# Ligand residue in a film whose upper layers remain accessible

## Question

A film of HfO$_2$ grows by alternate pulses of a hafnium alkylamide and water, separated by purges. Each alkylamide pulse leaves ligands in the layer it forms. Water removes them by a first-order reaction, and it reaches a layer during $m$ successive water doses before later growth buries that layer.

(a) Find the fraction of ligands that survives one water dose.
(b) Find the volume concentration of ligands in the buried film.
(c) Confirm the result by a ligand balance over one cycle.
(d) Find the ligand content of a film of $n$ cycles, and show how it separates $m$ from $k$.
(e) Find the effect of one weak water dose.
(f) Convert the result to carbon, and find the dose that meets a carbon limit.
(g) Evaluate the results for a model HfO$_2$ film.

## Conventions and premises

**Symbols.** $N_L$ is the number of ligands per area present in the new layer after the alkylamide purge, before the water pulse of the same cycle. Ligands that left during the alkylamide pulse are therefore not counted in $N_L$. The growth per cycle $g$ is a thickness. The water exposure in one cycle is

$$D=\int p(t)\,dt ,$$

where $p$ is the water pressure at the film and the integral covers one water pulse. The unit of $D$ is pressure times time, and that of $k$ is its inverse, so $kD$ is a pure number.

**Counting of doses.** The integer $m\ge 1$ includes the water dose of the cycle in which the layer is formed. Thus $m=1$ describes a layer that water reaches in its own cycle and in no later one. The age $a$ of a layer is the number of water pulses since its formation, again with its own cycle counted. All inventories are taken after the water purge, when the newest layer has age $a=1$.

**Premises.**

1. Every cycle brings in the same $N_L$ and adds the same thickness $g$, from the first cycle onward. Each layer keeps the thickness $g$.
2. In an accessible layer, the removal rate is proportional to the ligand density and to the water pressure, with the same constant $k$ for all accessible layers.
3. All accessible layers receive the same exposure $D$ during a water pulse.
4. No ligands are removed during the purges or the alkylamide pulses. Removed ligands leave the film and do not return.
5. After its $m$-th water dose a layer is buried, and its ligand content stays fixed.

The removal step for a dimethylamide ligand can be written

$$\mathrm{Hf{-}N(CH_3)_2+H_2O\longrightarrow Hf{-}OH+HN(CH_3)_2}.$$

Premise 2 gives the rate law for this step.

## (a) Survival through one dose

Let $N(t)$ be the ligands per area left in one accessible layer. Premise 2 states

$$\frac{dN}{dt}=-k\,p(t)\,N .$$

Division by $N$ separates the variables:

$$\frac{dN}{N}=-k\,p(t)\,dt .$$

Integration from the start of the pulse, where $N=N_{\text{before}}$, to its end, where $N=N_{\text{after}}$, gives

$$\ln\frac{N_{\text{after}}}{N_{\text{before}}}=-k\int p(t)\,dt=-kD .$$

The surviving fraction is therefore

$$\boxed{q\equiv\frac{N_{\text{after}}}{N_{\text{before}}}=e^{-kD}},\qquad 0<q<1\ \text{ for } kD>0 .$$

The shape of the pulse enters through its time integral. Two pulses of different shape but equal $D$ leave the same fraction of ligands.

## (b) Concentration in the buried film

Follow the layer formed in cycle $r$. It starts with $N_L$ ligands per area. The water pulse of cycle $r$ multiplies this number by $q$. By premise 4, nothing changes until the water pulse of cycle $r+1$, which multiplies it by $q$ again if the layer is still accessible. After $a$ doses, with $a\le m$, the layer contains

$$N_a=N_L\,q^a .$$

The last effective dose is that of cycle $r+m-1$. Premise 5 then fixes the content at

$$N_m=N_L\,q^m=N_L\,e^{-mkD}.$$

This number of ligands per area occupies a layer of thickness $g$. Division by that thickness gives the number per volume:

$$\boxed{c=\frac{N_L}{g}\,e^{-mkD}} .$$

The cycle number $r$ has dropped out. Every buried layer has the same concentration, and this is the steady volume concentration of the film.

Two limits check the form. For $kD\to0$ no ligand is removed, and $c\to N_L/g$, the concentration at which ligands are brought in. For $m=1$ the result becomes $(N_L/g)e^{-kD}$, the survival of a single dose. At fixed $N_L$, $g$, $k$ and $D$, access for $m$ doses lowers the residue relative to access for one dose by the factor

$$\frac{c(m=1)}{c(m)}=e^{(m-1)kD}.$$

## (c) Ligand balance over one cycle

Consider a cycle late enough that $m$ layers are accessible during its water pulse. Before this pulse, the newest layer holds $N_L$ ligands per area, the next one $N_Lq$, and the oldest accessible one $N_Lq^{m-1}$. Each loses the fraction $1-q$. The total removed per area is

$$R=N_L(1-q)\sum_{j=1}^{m}q^{\,j-1}.$$

The geometric sum equals $(1-q^m)/(1-q)$, so

$$R=N_L\,(1-q^m).$$

In the same cycle, one layer completes its $m$-th dose and passes $N_Lq^m$ ligands per area to the buried film. The sum of both amounts is

$$R+N_Lq^m=N_L .$$

This equals the number brought in by the alkylamide pulse. The inventory of the accessible zone is thus constant from cycle to cycle, as a steady state requires, and the buried part agrees with (b).

## (d) Total content of a film of $n$ cycles

After $n\ge m$ cycles the film contains one layer of each age from $1$ to $n$. Layers of age $a\le m$ hold $N_Lq^a$. The remaining $n-m$ layers are older and hold $N_Lq^m$ each. The ligands per area in the whole film are

$$A_n=N_L\left[\sum_{a=1}^{m}q^a+(n-m)q^m\right].$$

With $\sum_{a=1}^{m}q^a=q(1-q^m)/(1-q)$ this becomes a straight line in $n$:

$$\boxed{A_n=n\,N_Lq^m+X},\qquad
X=N_L\left[\frac{q(1-q^m)}{1-q}-m\,q^m\right].$$

**Slope.** The slope is $A_{n+1}-A_n=N_Lq^m=g\,c$. A series of films with different cycle numbers therefore yields the buried concentration as the slope divided by $g$.

**Intercept.** The intercept $X$ is the excess in the upper layers, which have not yet received all their doses. It can be written as

$$X=N_L\sum_{a=1}^{m}\left(q^a-q^m\right).$$

Every term is non-negative because $q<1$ and $a\le m$. Hence $X=0$ for $m=1$ and $X>0$ for $m>1$.

**Mean concentration.** The thickness is $ng$, and the mean over the whole film is

$$\bar c_n=\frac{A_n}{ng}=c+\frac{X}{ng}.$$

For $m>1$ the mean lies above the buried concentration and approaches it as $1/n$.

**Separation of $m$ and $k$.** The slope contains $m$ and $k$ through the product $mk$, so it cannot separate them. The intercept can. Set $Q=q^m$, which follows from the slope if $N_L$ is known. Then

$$\frac{X}{N_L}=\sum_{a=1}^{m-1}\left(Q^{a/m}-Q\right),$$

where the term $a=m$ vanishes. Now replace $m$ by $m+1$ at fixed $Q$. Since $0<Q<1$ and $a/(m+1)<a/m$, each existing term grows. One further term, $Q^{m/(m+1)}-Q>0$, is added. The intercept therefore rises strictly with $m$ at fixed $Q$, and one value of $X/N_L$ belongs to at most one integer $m$. Once $m$ is found, the constant is

$$k=-\frac{\ln Q}{mD}.$$

## (e) One weak dose

Let the exposure in cycle $s$ be $D-\delta$ with $0<\delta<D$, while all other exposures equal $D$. Assume that $N_L$ and $g$ stay unchanged in every cycle.

For unequal exposures $D_i$, the survival factors of successive doses multiply, and their exponents add. The layer formed in cycle $r$ ends with the concentration

$$c_r=\frac{N_L}{g}\exp\left(-k\sum_{i=r}^{r+m-1}D_i\right).$$

The sum contains the weak dose if $r\le s\le r+m-1$, that is, for

$$s-m+1\le r\le s .$$

These are $m$ layers, provided that $s\ge m$. In each of them the exponent is smaller in magnitude by $k\delta$, so

$$c_r=c\,e^{k\delta}.$$

The extra number of ligands per area, once all these layers are buried, is

$$\boxed{\Delta A=m\,N_L\,e^{-mkD}\left(e^{k\delta}-1\right)} .$$

The weak dose thus raises the residue over a thickness $mg$ by the common factor $e^{k\delta}$. This factor does not depend on $m$, while the affected thickness is proportional to $m$.

## (f) Carbon content and required dose

Let each ligand contain $\nu$ carbon atoms, all of which stay with it until it is removed. Let ligands be the sole source of carbon. The carbon concentration in the buried film is then

$$c_{\mathrm C}=\nu c=\frac{\nu N_L}{g}\,e^{-mkD}.$$

Let $n_{\mathrm{Hf}}$ be the number of hafnium atoms per area deposited in one cycle, and $\ell$ the mean number of ligands per hafnium atom after the alkylamide purge. Then $N_L=\ell n_{\mathrm{Hf}}$. The hafnium concentration is $n_{\mathrm{Hf}}/g$, and the atomic ratio becomes

$$\frac{c_{\mathrm C}}{c_{\mathrm{Hf}}}=\nu\ell\,e^{-mkD}.$$

The growth per cycle cancels in this ratio.

Now require $c_{\mathrm C}\le c^*$, with $0<c^*<\nu N_L/g$. Division by $\nu N_L/g$ gives

$$e^{-mkD}\le\frac{g\,c^*}{\nu N_L}.$$

The logarithm is an increasing function, and multiplication by $-1$ reverses the inequality. The condition on the exposure is

$$\boxed{D\ge D^*=\frac{1}{mk}\ln\frac{\nu N_L}{g\,c^*}} .$$

At fixed $k$, $N_L$ and $g$, the required exposure per cycle is inversely proportional to $m$.

## (g) Numerical illustration: carbon in a model HfO$_2$ film

The precursor is tetrakis(dimethylamido)hafnium, and the coreactant is water. The ligand N(CH$_3$)$_2$ has $\nu=2$ carbon atoms. The pulse is rectangular. The quantities marked "assumed" are parameters of a model film, so the results below belong to this model.

| Quantity | Value | Status |
|---|---|---|
| Water pressure $p$ | 10 Pa | given |
| Pulse time $t_p$ | 0.1 s | given |
| Number of cycles $n$ | 100 | given |
| Carbon limit $c^*$ | 10²⁰ cm$^{-3}$ | given |
| Growth per cycle $g$ | 0.1 nm | assumed |
| Hafnium per area and cycle $n_{\mathrm{Hf}}$ | 2.7 nm$^{-2}$ | assumed |
| Ligands per hafnium $\ell$ | 2 | assumed |
| Removal constant $k$ | 1.5 Pa$^{-1}$ s$^{-1}$ | assumed |
| Accessible doses $m$ | 3 | assumed |

**Ligands brought in.** The areal density is $N_L=\ell n_{\mathrm{Hf}}$ = 5.40 nm$^{-2}$ per cycle.

**Survival.** The exposure is $D=pt_p$ = 1 Pa s, and the fraction surviving one dose is $q=e^{-kD}$ = 0.223. After all accessible doses the fraction is $q^m$ = 0.0111.

**Buried film.** The ligand concentration is $c$ = 0.600 nm$^{-3}$. With two carbon atoms per ligand, the carbon concentration is

$c_{\mathrm C}$ = 1.20 × 10²¹ cm$^{-3}$,

and the atomic ratio of carbon to hafnium is 0.0444. Had each layer been accessible for its own dose alone, with the other parameters unchanged, the carbon concentration would be 2.41 × 10²² cm$^{-3}$, larger by the factor $e^{(m-1)kD}$ = 20.1.

**Whole film.** The thickness is $ng$ = 10 nm. The upper layers contribute the excess $X$ = 1.35 ligands per nm$^2$. The mean carbon concentration is therefore $\nu\bar c_n$ = 1.47 × 10²¹ cm$^{-3}$, which exceeds the buried value by 22.6 percent.

**Dose for the carbon limit.** The condition in (f) gives $D^*$ = 1.55 Pa s per cycle. At the given pressure this is a water pulse of 0.155 s.

The three lines start from a common value at $D=0$ and fall more steeply the larger $m$ is, so the line for $m=3$ meets the carbon limit $c^*$ at the smallest exposure. They show the carbon concentration $c_{\mathrm C}$ of the buried film on a logarithmic scale against the exposure $D$ per cycle, for $m=1$, 2 and 3. Held fixed are $N_L$ = 5.40 nm$^{-2}$, $g$ = 0.1 nm, $k$ = 1.5 Pa$^{-1}$ s$^{-1}$ and $\nu=2$.

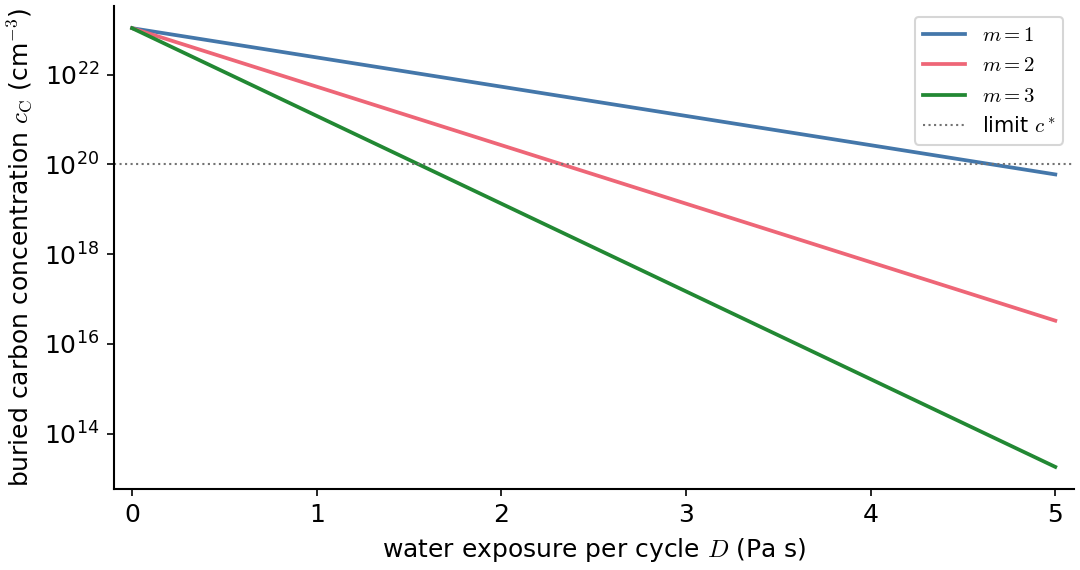

